# Appendix. The Scatchard–Hildebrand equation and its van Laar form

## A.1 System and conventions

A homogeneous liquid contains amounts $n_1$ and $n_2$ of two non-electrolytes at temperature $T$ and pressure $p$. Both pure components are taken to be liquid at this $T$ and $p$, and these pure liquids are the reference states. Their molar volumes are $V_1$ and $V_2$; their other molar properties carry an asterisk. The symbols $U$, $V$, $S$ and $G$ without a component index refer to the whole sample, and a subscript m marks a quantity per mole of mixture. The gas constant is $R$ and the Avogadro constant is $N_A$. The mole fractions, the mean molar volume of the pure liquids and the volume fractions are

$$x_i=\frac{n_i}{n_1+n_2},\qquad \bar V=x_1V_1+x_2V_2,\qquad \phi_i=\frac{x_iV_i}{\bar V},\tag{A1}$$

so that $x_1+x_2=1$ and $\phi_1+\phi_2=1$.

The activity coefficient $\gamma_i$ is defined through the chemical potential,

$$\mu_i=\mu_i^*+RT\ln(x_i\gamma_i),\tag{A2}$$

with $\gamma_i\to1$ as $x_i\to1$. The ideal solution has $\gamma_i=1$ at every temperature, pressure and composition, and hence $G^{\rm id}=\sum_i n_i(\mu_i^*+RT\ln x_i)$. The relations $V=\partial G/\partial p$, $S=-\partial G/\partial T$ and $U=G-pV+TS$ give

$$V^{\rm id}=\sum_i n_iV_i,\qquad S^{\rm id}=\sum_i n_i(S_i^*-R\ln x_i),\qquad U^{\rm id}=\sum_i n_iU_i^*.\tag{A3}$$

An excess quantity, marked E, is the value for the mixture minus that for the ideal solution at the same $T$, $p$, $n_1$ and $n_2$. In particular,

$$G^E=U^E+pV^E-TS^E=RT\sum_i n_i\ln\gamma_i.\tag{A4}$$

The chemical potential is the derivative of the Gibbs energy with respect to $n_i$, both in the mixture and in the ideal solution. Subtracting one derivative from the other and using (A2) gives

$$RT\ln\gamma_i=\left(\frac{\partial G^E}{\partial n_i}\right)_{T,p,n_{j\ne i}}.\tag{A5}$$

The molar cohesive energy $E_i$ is the energy needed to take one mole of pure liquid $i$ to the ideal gas (ig) at the same temperature; it is taken to be positive. The ratio $E_i/V_i$ is the cohesive energy density, and its positive square root is the solubility parameter:

$$E_i=U_i^{\rm ig}-U_i^*,\qquad \delta_i=\left(\frac{E_i}{V_i}\right)^{1/2}.\tag{A6}$$

An energy density has the dimension of pressure, so $\delta_i$ is expressed in MPa$^{1/2}$, with 1 MPa = 1 J/cm³.

## A.2 Premises

The following premises are imposed at the given $T$ and $p$ for all compositions.

**P1. Pair interactions.** The molecular centres move classically. The intermolecular energy is a sum of spherically symmetric pair potentials $w_{ij}(r)$, which are independent of composition and decay faster than $r^{-3}$. The rotational and vibrational energy of a molecule is the same as in the ideal gas at the same temperature.

**P2. Random mixing.** Let $\rho_j=n_jN_A/V$ be the number density of species $j$. The pair distribution function $g_{ij}(r)$ is defined so that $\rho_jg_{ij}(r)\,4\pi r^2\,dr$ is the mean number of $j$ molecules at distances between $r$ and $r+dr$ from an $i$ molecule. Random mixing means here that the functions $g_{ij}(r)$ are independent of composition. The population of $j$ molecules in each shell then changes in proportion to the bulk density $\rho_j$, and $g_{11}$ and $g_{22}$ are the functions of the pure liquids.

**P3. No excess volume.** $V^E=0$, so that $V=n_1V_1+n_2V_2$.

**P4. No excess entropy.** $S^E=0$, so that the entropy of mixing is the ideal one contained in (A3).

**P5. Geometric mean.** The cohesive energy density $c_{12}$ of unlike pairs, defined in (A8), is the geometric mean of the cohesive energy densities of the two pure liquids.

Sections A.3 and A.4 use P1–P4. Premise P5 enters in Section A.5, where a deviation from it is also introduced.

## A.3 The energy of mixing

By P1 the translational, rotational and vibrational energies of the liquid equal those of the ideal gas. The internal energy is therefore $U=\sum_i n_iU_i^{\rm ig}+U_c$, where the configurational energy $U_c$ is the mean of the sum of the pair potentials.

To find $U_c$, choose one molecule of species $i$. Its mean interaction energy with the $j$ molecules in a shell is $w_{ij}(r)$ times their mean number. Integration over all shells gives $\rho_jI_{ij}$, with the integral $I_{ij}$ defined below. There are $n_iN_A$ molecules of species $i$, and a sum over all molecules counts each pair twice. Hence

$$U_c=\frac{N_A^2}{2V}\sum_{i,j}n_in_jI_{ij},\qquad I_{ij}=\int_0^\infty w_{ij}(r)\,g_{ij}(r)\,4\pi r^2\,dr.\tag{A7}$$

The number of unlike pairs at a given separation is the same whichever partner is taken as the centre, so $g_{12}=g_{21}$ and $I_{12}=I_{21}$. By P1 and P2 the three integrals are independent of composition. The same is then true of the energy densities

$$c_{ij}=-\frac{N_A^2I_{ij}}{2V_iV_j},\tag{A8}$$

whose sign is chosen so that net attraction gives a positive value.

Substituting (A8) into (A7) gives $U_c=-V^{-1}\sum_{i,j}(n_iV_i)(n_jV_j)c_{ij}$. By P3, $n_iV_i=\phi_iV$, and so

$$U_c=-V\left(\phi_1^2c_{11}+2\phi_1\phi_2c_{12}+\phi_2^2c_{22}\right).\tag{A9}$$

Volume fractions appear because the number of neighbours of species $j$ is proportional to its number density, which under P3 is $\rho_j=N_A\phi_j/V_j$.

For pure liquid $i$, equation (A9) reduces to $U_c=-n_iV_ic_{ii}$. By the definition (A6) the same energy is $-n_iE_i$. The like-pair coefficients are therefore the cohesive energy densities of the pure liquids:

$$c_{ii}=\frac{E_i}{V_i}=\delta_i^2.\tag{A10}$$

According to (A3), $U^E$ is the energy of the mixture minus that of the separate pure liquids. The ideal-gas terms cancel in this difference. The configurational energy of the separate liquids is $-n_1V_1c_{11}-n_2V_2c_{22}=-V(\phi_1c_{11}+\phi_2c_{22})$, and subtracting it from (A9) leaves

$$U^E=V\left[(\phi_1-\phi_1^2)c_{11}+(\phi_2-\phi_2^2)c_{22}-2\phi_1\phi_2c_{12}\right].\tag{A11}$$

Since $\phi_1+\phi_2=1$, both $\phi_1-\phi_1^2$ and $\phi_2-\phi_2^2$ equal $\phi_1\phi_2$. This common factor can be taken out:

$$U^E=V\phi_1\phi_2\,\Lambda,\qquad \Lambda\equiv c_{11}+c_{22}-2c_{12}.\tag{A12}$$

The three interaction coefficients thus enter through one combination, the exchange energy density $\Lambda$. It is independent of composition, and it is positive when $c_{12}$ lies below the arithmetic mean of $c_{11}$ and $c_{22}$.

## A.4 Excess Gibbs energy and activity coefficients

In (A4) the term $pV^E$ vanishes by P3 and the term $TS^E$ by P4. The excess Gibbs energy therefore equals the excess energy, as does the excess enthalpy $H^E=U^E+pV^E$. Writing (A12) in terms of the amounts gives

$$G^E=\Lambda\,\frac{n_1V_1\,n_2V_2}{n_1V_1+n_2V_2},\qquad G_m^E=\Lambda\bar V\phi_1\phi_2=\Lambda\,\frac{V_1V_2\,x_1x_2}{\bar V}.\tag{A13}$$

The derivative (A5) is taken at fixed $T$ and $p$, where $V_1$, $V_2$ and $\Lambda$ are constants. The quotient rule gives

$$\frac{\partial}{\partial n_1}\,\frac{n_1V_1\,n_2V_2}{n_1V_1+n_2V_2}=\frac{V_1n_2V_2\,(n_1V_1+n_2V_2)-n_1V_1^2\,n_2V_2}{(n_1V_1+n_2V_2)^2}=V_1\phi_2^2.\tag{A14}$$

Equation (A13) is symmetric in the two indices, so the derivative with respect to $n_2$ follows by exchanging them. Thus

$$RT\ln\gamma_1=V_1\phi_2^2\,\Lambda,\qquad RT\ln\gamma_2=V_2\phi_1^2\,\Lambda.\tag{A15}$$

Each $\gamma_i$ tends to 1 in its own pure liquid, as the convention requires. The sum in (A4) is also recovered, because $x_iV_i=\phi_i\bar V$ turns $x_1V_1\phi_2^2+x_2V_2\phi_1^2$ into $\bar V\phi_1\phi_2(\phi_2+\phi_1)=\bar V\phi_1\phi_2$. The same substitution verifies the Gibbs–Duhem relation at fixed $T$ and $p$:

$$x_1\,d\ln\gamma_1+x_2\,d\ln\gamma_2=\frac{2\Lambda\bar V}{RT}\,\phi_1\phi_2\,(d\phi_2+d\phi_1)=0.$$

## A.5 The geometric mean and deviations from it

With (A10), premise P5 reads $c_{12}=(c_{11}c_{22})^{1/2}=\delta_1\delta_2$. The exchange energy density becomes a perfect square, $\Lambda=\delta_1^2+\delta_2^2-2\delta_1\delta_2=(\delta_1-\delta_2)^2$. Inserting it into (A15) gives the **Scatchard–Hildebrand equations**, valid under P1–P5:

$$\boxed{RT\ln\gamma_1=V_1\phi_2^2(\delta_1-\delta_2)^2,\qquad RT\ln\gamma_2=V_2\phi_1^2(\delta_1-\delta_2)^2.}\tag{A16}$$

Every parameter on the right is a property of a pure liquid. Because a square cannot be negative, these premises imply $G^E\ge0$ and $\gamma_i\ge1$. If $\delta_1=\delta_2$, both activity coefficients equal 1 at all compositions, whatever the ratio of the molar volumes.

To dispense with P5, define the dimensionless deviation $l_{12}$ by

$$c_{12}=(1-l_{12})\,\delta_1\delta_2.\tag{A17}$$

With this sign convention, a positive $l_{12}$ means that unlike pairs cohere more weakly than the geometric mean prescribes. Like the $c_{ij}$, it is independent of composition. Substitution into (A12) gives

$$\Lambda=\delta_1^2+\delta_2^2-2(1-l_{12})\delta_1\delta_2=(\delta_1-\delta_2)^2+2l_{12}\delta_1\delta_2,\tag{A18}$$

and therefore, under P1–P4,

$$\boxed{RT\ln\gamma_1=V_1\phi_2^2\left[(\delta_1-\delta_2)^2+2l_{12}\delta_1\delta_2\right].}\tag{A19}$$

The expression for $\gamma_2$ has $V_2\phi_1^2$ in front of the same bracket.

For $\delta_1\ne\delta_2$, the deviation multiplies $G^E$, $\ln\gamma_1$ and $\ln\gamma_2$ by the common factor $1+Kl_{12}$, where

$$K=\frac{2\delta_1\delta_2}{(\delta_1-\delta_2)^2}.$$

The relative sensitivity $K$ grows without bound as the two solubility parameters approach each other. For $l_{12}<-1/K$ the exchange energy density is negative, and both activity coefficients of the mixture fall below 1.

A sufficient condition for P5 follows from (A8). Suppose that the potentials and the distribution functions each have a common shape, $w_{ij}=\varepsilon_{ij}f(r/\sigma_{ij})$ and $g_{ij}=h(r/\sigma_{ij})$, with positive energy scales $\varepsilon_{ij}$ and length scales $\sigma_{ij}$. The substitution $s=r/\sigma_{ij}$ in (A7) gives $I_{ij}=\varepsilon_{ij}\sigma_{ij}^3J$, where $J=4\pi\int_0^\infty f(s)h(s)s^2\,ds$ is the same for all pairs and is negative because $E_i>0$. In the ratio $c_{12}/(c_{11}c_{22})^{1/2}$ both $J$ and the molar volumes cancel:

$$1-l_{12}=\frac{\varepsilon_{12}}{(\varepsilon_{11}\varepsilon_{22})^{1/2}}\left(\frac{\sigma_{12}^2}{\sigma_{11}\sigma_{22}}\right)^{3/2}.\tag{A20}$$

Under this added supposition, P5 holds if both $\varepsilon_{12}$ and $\sigma_{12}$ are the geometric means of their like-pair values.

## A.6 The van Laar form

Define two dimensionless coefficients,

$$A_{12}=\frac{V_1\Lambda}{RT},\qquad A_{21}=\frac{V_2\Lambda}{RT}.\tag{A21}$$

Setting $\phi_2=1$ in the first of equations (A15) shows that $A_{12}=\ln\gamma_1^\infty$, where $\gamma_1^\infty$ is the activity coefficient of component 1 at infinite dilution in component 2. Likewise $A_{21}=\ln\gamma_2^\infty$.

Let $\Lambda\ne0$. Multiplying the numerator and the denominator of each volume fraction in (A1) by $\Lambda/RT$ replaces the molar volumes with these coefficients:

$$\phi_1=\frac{A_{12}x_1}{A_{12}x_1+A_{21}x_2},\qquad \phi_2=\frac{A_{21}x_2}{A_{12}x_1+A_{21}x_2}.$$

Since $\Lambda\bar V/RT=A_{12}x_1+A_{21}x_2$, equation (A13) becomes

$$\frac{G_m^E}{RT}=\frac{A_{12}A_{21}\,x_1x_2}{A_{12}x_1+A_{21}x_2}.\tag{A22}$$

Equations (A15) read $\ln\gamma_1=A_{12}\phi_2^2$ and $\ln\gamma_2=A_{21}\phi_1^2$. With the volume fractions above they are the **van Laar equations**

$$\boxed{\ln\gamma_1=A_{12}\left(\frac{A_{21}x_2}{A_{12}x_1+A_{21}x_2}\right)^2,\qquad \ln\gamma_2=A_{21}\left(\frac{A_{12}x_1}{A_{12}x_1+A_{21}x_2}\right)^2,}\tag{A23}$$

whose coefficients obey, by (A21),

$$\boxed{\frac{A_{12}}{A_{21}}=\frac{V_1}{V_2}.}\tag{A24}$$

Equations (A22)–(A24) rest on P1–P4 and hold for any $l_{12}$ that leaves $\Lambda\ne0$. A change of $l_{12}$ scales both coefficients by the same factor and leaves their ratio fixed. The coefficients have the same sign, so the denominators in (A23) do not vanish at any composition. For $\Lambda>0$ the component of larger molar volume has the larger limiting activity coefficient. For $V_1=V_2$ the coefficients share one value $A$, and the equations reduce to $G_m^E/RT=Ax_1x_2$ and $\ln\gamma_1=Ax_2^2$.

The derivation so far refers to a single temperature. If P1–P4 are imposed over an interval of temperature at fixed pressure, then $\partial G^E/\partial T=-S^E=0$ throughout that interval. By (A5), $RT\ln\gamma_i$ is then independent of temperature at each composition. Its limiting values $V_1\Lambda$ and $V_2\Lambda$ must be constant, and $A_{12}$ and $A_{21}$ vary as $1/T$.

## A.7 Stability of the homogeneous liquid

A single liquid phase was presupposed in Section A.1. It is stable against separation into two liquids at all compositions if the molar Gibbs energy of mixing,

$$\Delta G_m=RT(x_1\ln x_1+x_2\ln x_2)+G_m^E,$$

is a convex function of $x_1$. Changing $x_1$ at fixed total amount means $dn_2=-dn_1$, so (A5) and (A15) give

$$\frac{dG_m^E}{dx_1}=RT\ln\frac{\gamma_1}{\gamma_2}=\Lambda\left(V_1\phi_2^2-V_2\phi_1^2\right).\tag{A25}$$

From (A1), $d\phi_1/dx_1=-d\phi_2/dx_1=V_1V_2/\bar V^2$ and $V_1\phi_2+V_2\phi_1=V_1V_2/\bar V$. The derivative of (A25) is therefore $-2\Lambda V_1^2V_2^2/\bar V^3$. Adding the second derivative of the ideal term gives

$$\frac{d^2\Delta G_m}{dx_1^2}=\frac{RT}{x_1x_2}-\frac{2\Lambda V_1^2V_2^2}{\bar V^3}.\tag{A26}$$

For $\Lambda\le0$ this curvature is positive at every composition. As $\Lambda$ increases from zero, the curvature first vanishes where $x_1x_2/\bar V^3$ is largest. Setting the logarithmic derivative of that quantity to zero gives $(1-2x_1)\bar V=3(V_1-V_2)x_1x_2$, which expands to

$$(V_1-V_2)x_1^2-2V_1x_1+V_2=0.$$

The left side is a polynomial of at most second degree that equals $V_2$ at $x_1=0$ and $-V_1$ at $x_1=1$. It therefore has a single root between these limits,

$$x_c=\frac{V_2}{V_1+\left(V_1^2-V_1V_2+V_2^2\right)^{1/2}}.\tag{A27}$$

Let $\bar V_c$ be the value of $\bar V$ at $x_1=x_c$. Setting (A26) to zero there gives the critical exchange energy density, and (A18) gives the corresponding deviation from the geometric mean:

$$\Lambda_c=\frac{RT\,\bar V_c^3}{2V_1^2V_2^2\,x_c(1-x_c)},\qquad l_c=\frac{\Lambda_c-(\delta_1-\delta_2)^2}{2\delta_1\delta_2}.\tag{A28}$$

For $\Lambda<\Lambda_c$, equations (A15) and (A23) describe a liquid that is stable against demixing over the whole composition range. For $\Lambda>\Lambda_c$ the curvature is negative in an interval around $x_c$, and a mixture in that interval lowers its Gibbs energy by separating into two liquids. With equal molar volumes, $x_c=1/2$ and the threshold is $A=2$.

## A.8 Numerical illustration: a model of liquid methane with nitrogen

Consider a model of liquid methane (1) with nitrogen (2) at $T$ = 100 K. It obeys P1–P4, at a pressure at which both of its pure components are taken to be liquid. Its assumed molar volumes are $V_1$ = 36 cm³/mol and $V_2$ = 40 cm³/mol, and its assumed cohesive energies are $E_1$ = 7.5 kJ/mol and $E_2$ = 4.0 kJ/mol. Case (a) adopts the geometric mean, $l_{12}=0$; case (b) has an assumed deviation $l_{12}$ = 0.02. All results below belong to this model and are not data for the real mixture.

Equation (A10) gives $c_{11}$ = 208 MPa and $c_{22}$ = 100 MPa, so that $\delta_1$ = 14.43 MPa$^{1/2}$ and $\delta_2$ = 10.00 MPa$^{1/2}$. In case (a), $\Lambda=(\delta_1-\delta_2)^2$ = 19.66 MPa. Case (b) adds $2l_{12}\delta_1\delta_2$ = 5.77 MPa, which makes $\Lambda$ = 25.43 MPa.

With $RT$ = 831.4 J/mol, equation (A21) gives $A_{12}$ = 0.851 and $A_{21}$ = 0.946 in case (a), and $A_{12}$ = 1.101 and $A_{21}$ = 1.223 in case (b). In both cases their ratio is $V_1/V_2$ = 0.900.

At $x_1=1/2$ the volume fraction of component 2 is $\phi_2$ = 0.526. For case (a), equation (A16) then gives $RT\ln\gamma_1$ = 196 J/mol, or $\gamma_1$ = 1.266. The table follows from (A22) and (A23), with $G_m^E$ in J/mol; its first and last rows contain the limiting activity coefficients.

| $x_1$ | $\phi_1$ | $G_m^E$ (a) | $\gamma_1$ (a) | $\gamma_2$ (a) | $G_m^E$ (b) | $\gamma_1$ (b) | $\gamma_2$ (b) |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 2.342 | 1 | 0 | 3.008 | 1 |
| 1/4 | 0.231 | 136 | 1.655 | 1.052 | 176 | 1.919 | 1.067 |
| 1/2 | 0.474 | 186 | 1.266 | 1.236 | 241 | 1.357 | 1.316 |
| 3/4 | 0.730 | 143 | 1.064 | 1.655 | 186 | 1.084 | 1.918 |
| 1 | 1 | 0 | 1 | 2.575 | 0 | 1 | 3.399 |

In both cases $\gamma_2^\infty$ exceeds $\gamma_1^\infty$, as (A24) requires for $V_2>V_1$ and $\Lambda>0$. The relative sensitivity is $K$ = 14.7. Lowering $c_{12}$ by the fraction 0.02 therefore multiplies $G_m^E$ and both $\ln\gamma_i$ by 1.29 at every composition.

Equations (A27) and (A28) give $x_c$ = 0.539, $\Lambda_c$ = 43.7 MPa and $l_c$ = 0.0834. Both cases have $\Lambda<\Lambda_c$, so the model liquids are miscible in all proportions at 100 K. With the same pure-liquid parameters, two liquid phases appear once $l_{12}$ exceeds 0.0834.

The mole fraction $x_1$ runs from pure nitrogen to pure methane in the figure, which shows the activity $x_1\gamma_1$ from (A15) for several values of $\Lambda$, with $T$ = 100 K and the molar volumes held fixed. In cases (a) and (b) the activity lies above the ideal line but rises throughout, whereas at $\Lambda=\Lambda_c$ it has a horizontal point of inflection at $x_c$ = 0.539. For $\Lambda=3\Lambda_c/2$ the curve of the homogeneous liquid falls over an interval around $x_c$; there the curvature (A26) is negative and the mixture separates into two liquids.

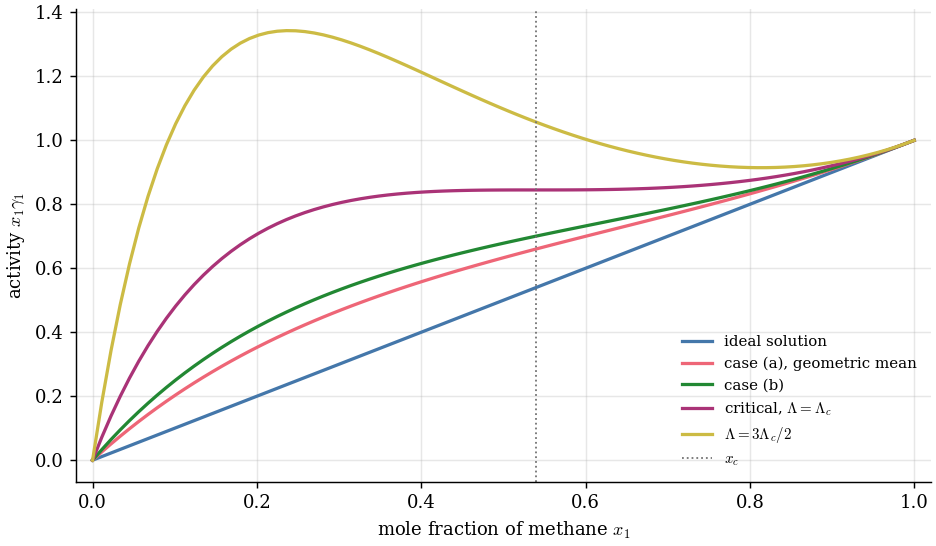

